# Gel point of a p-cresol novolac with phenol as branching unit

I want the mean molecule size in a model novolac resin for a diazonaphthoquinone resist, and the formaldehyde ratio at which it diverges. I first derive the statement for any mixture of phenols, then solve the smallest mixture that tests it.

## Premises and conventions

- A unit is one phenolic ring. Its functionality $f$ is the number of free ortho and para sites. p-Cresol has $f=2$ because its para site carries the methyl group; phenol has $f=3$.
- $r$ is the number of formaldehyde molecules per unit. All formaldehyde is used, and each molecule becomes one methylene bridge between two sites.
- All sites react with equal probability, finite molecules contain no rings, and the batch is infinitely large.
- Angle brackets are averages over units, with $f_n=\langle f\rangle$ and $f_w=\langle f^2\rangle/\langle f\rangle$.
- $N$ is the expected number of units in the molecule that contains a randomly chosen unit.

A random unit picks a molecule of $n$ units with probability proportional to $n$. With $c_n$ the number of such molecules, this gives

$$N=\frac{\sum_n n^2c_n}{\sum_n n\,c_n}.$$

If all units are assigned the same mass, $N$ is the weight-average degree of polymerisation.

## The general statement

There are $r$ bridges per unit, so $2r$ sites per unit are used. The used fraction of sites is

$$p=\frac{2r}{f_n}.$$

I start at a random unit. It has $2r$ bridged neighbours on average. A bridge ends at a random site, so it reaches a unit of functionality $f$ with a probability proportional to $f$ times the share of such units. The mean number of further sites on the unit reached is therefore

$$\frac{\langle f(f-1)\rangle}{\langle f\rangle}=f_w-1.$$

Each of these is used with probability $p$, so every generation is $p(f_w-1)$ times the one before. For $p(f_w-1)<1$ the geometric series gives

$$N=1+\frac{2r}{1-2r(f_w-1)/f_n},\qquad r_c=\frac{f_n}{2(f_w-1)},$$

where $N$ diverges as $r$ approaches $r_c$ from below.

This also tells me how small a test model may be. With a single kind of unit, $f_n=f_w$, so two kinds are needed to tell the averages apart. If no unit has more than two sites, $f_w-1\le 1$ and there is no divergence at $p<1$. I therefore take two kinds, with two and three sites: p-cresol and phenol.

## The two-kind model in closed form

Let $x$ be the mole fraction of phenol among the units. Then $f_n=2+x$, and a bridge reaches a phenol unit with probability

$$q=\frac{3x}{2+x}.$$

I now keep the whole size distribution instead of its mean. Let $w_n$ be the probability that a random unit sits in a molecule of $n$ units, and let $W(s)=\sum_n w_n s^n$. Let $y(s)$ be the generating function for the number of units found behind one site. An unused site contributes $1-p$. A used site leads to a unit with one further site (p-cresol) or two (phenol):

$$y=1-p+ps\left[(1-q)y+qy^2\right].$$

This is a quadratic. With $B=1-ps(1-q)$, the root that starts at $y(0)=1-p$ is

$$y(s)=\frac{2(1-p)}{B+\sqrt{B^2-4p(1-p)qs}}.$$

The random starting unit has two or three such sites, hence

$$W(s)=s\left[(1-x)y^2+xy^3\right].$$

At $s=1$ the square root becomes $|1-p-pq|$. As long as $p(1+q)<1$, this gives $y(1)=1$ and $W(1)=1$: all units are in finite molecules. Differentiating the quadratic at $s=1$ gives

$$y'(1)=p+p(1+q)\,y'(1)\quad\Rightarrow\quad y'(1)=\frac{p}{1-p(1+q)}.$$

The mean size is $N=W'(1)=1+(2+x)\,y'(1)$. Inserting $p=2r/(2+x)$ and $1+q=(2+4x)/(2+x)$, I get

$$N=1+\frac{2r}{1-4r(1+2x)/(2+x)^2},\qquad r_c=\frac{(2+x)^2}{4(1+2x)}.$$

## Comparison with the general statement

For this mixture $\langle f^2\rangle=4(1-x)+9x=4+5x$, so

$$f_w-1=\frac{4+5x}{2+x}-1=\frac{2+4x}{2+x}=1+q.$$

The general formulas thus turn into the closed forms of the model, term by term.

Now the numbers for $x$ = 0.05. The averages are $f_n$ = 2.05 and $f_w$ = 2.073. The gel point is $r_c$ = 0.9551, where a fraction 0.9318 of the sites is used. The sites would run out at $r=f_n/2$ = 1.025, so the divergence comes first.

In the table, the third column is the slope $W'(1)$ of the closed-form generating function, and the fourth is the general formula. The last column is pure p-cresol, for which $x=0$ gives $N=(1+r)/(1-r)$.

| $r$ | $p$ | $W'(1)$ | general $N$ | $N$ at $x=0$ |
|---|---|---|---|---|
| 0.6 | 0.585 | 4.228 | 4.228 | 4.000 |
| 0.8 | 0.780 | 10.85 | 10.85 | 9.000 |
| 0.9 | 0.878 | 32.19 | 32.19 | 19.00 |
| 0.94 | 0.917 | 119.8 | 119.8 | 32.33 |

At $r$ = 0.94 the phenol units raise $N$ by a factor of 3.71 over pure p-cresol.

I also check the smallest molecules by direct counting. A single unit has no used site. For a pair, the starting unit has exactly one used site and its neighbour has no other used site:

$$w_1=(1-x)(1-p)^2+x(1-p)^3,$$

$$w_2=2r\left[(1-q)(1-p)+q(1-p)^2\right]^2.$$

At $r$ = 0.8 these are 0.0463 and 0.0685, equal to the first two coefficients of $W(s)$.

## Why the weighted average enters

If I put $f_n$ in place of $f_w$, the predicted gel point moves to $f_n/[2(f_n-1)]$ = 0.9762, which is too high. The error is to let a bridge reach each kind of unit in proportion to its mole fraction. Phenol offers three sites against two, so a bridge finds it with probability $q$ = 0.0732 instead of $x$ = 0.05.

## What happens past the divergence

I keep the same independent-site rule for $r>r_c$, with $p<1$. Now $p(1+q)>1$, and the closed form gives

$$y(1)=\frac{1-p}{pq}<1.$$

Consequently $W(1)<1$. The sum over finite molecules no longer contains all units, and the missing share $1-W(1)$ belongs to an infinite molecule, the gel. At $r$ = 0.98 the finite molecules hold a fraction 0.386 of the units and the gel holds 0.614. The divergence of $N$ is therefore the gel point of the model.

For any $x>0$,

$$\frac{r_c}{f_n/2}=\frac{2+x}{2+4x}<1.$$

Under these premises, any nonzero share of phenol in p-cresol places the gel point before the sites run out. At $x=0$ the two ratios coincide at $r=1$.

The comparison of the gel point $r_c$ with the site limit $f_n/2$ is plotted over the whole range of mixtures, from pure p-cresol at $x=0$ to pure phenol at $x=1$. From their common starting point $r_c$ falls while $f_n/2$ rises, so the range of $r$ between them, in which the model contains a gel, widens with the phenol share.

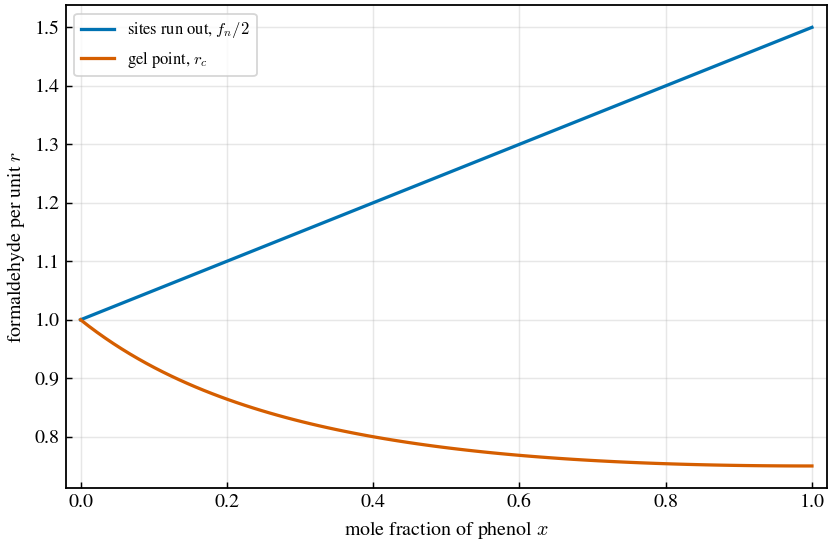

